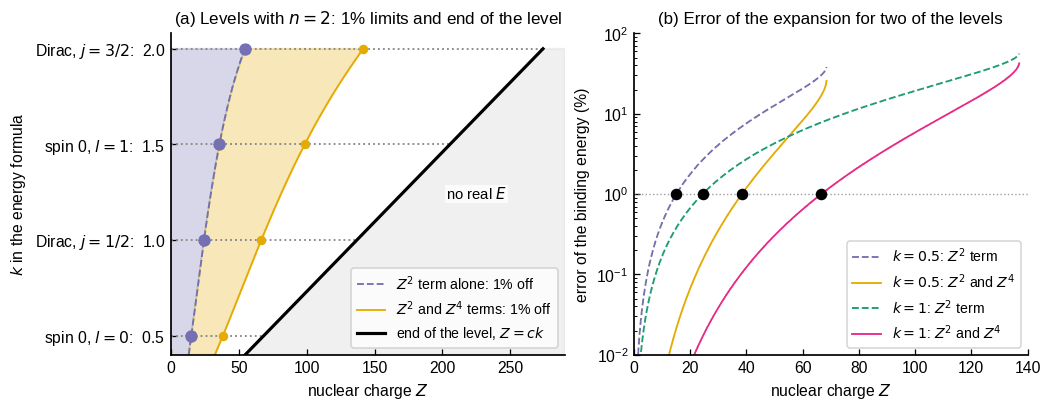

**Nayeli:** So for one particle bound to a point nucleus, the series with $Z^2$ and $Z^4$ terms has a single safe range. Past a nuclear charge of about 40, I'd use the exact formula for every $n=2$ level.

**Tomasz:** I read it differently: each level has its own range, set by where that level ends.

**Nayeli:** What shows that?

**Tomasz:** Follow any dotted row in (a) from the left edge to the black line. Where is the yellow dot?

**Nayeli:** Near the middle. And in the next row too... in all four. Then 40 is only the limit of the bottom row, the spin-0 particle with $l=0$.

**Tomasz:** The exact energy contains $\sqrt{k^2-(Z/c)^2}$, with $c\approx137$ in atomic units. The root vanishes at $Z=ck$, so what counts is how large $Z$ is compared with $ck$.

**Nayeli:** For an electron, $k=j+\tfrac12$. With $j=\tfrac12$ the level ends at 137, so two terms should hold to 1% of the binding energy up to roughly 68.

**Tomasz:** Check the magenta curve in (b): it meets the 1% line just before that.

**Nayeli:** And with $Z^2$ alone?

**Tomasz:** Use the large dots in (a): about a fifth of the way along each row. For your electron, that's $Z\approx25$.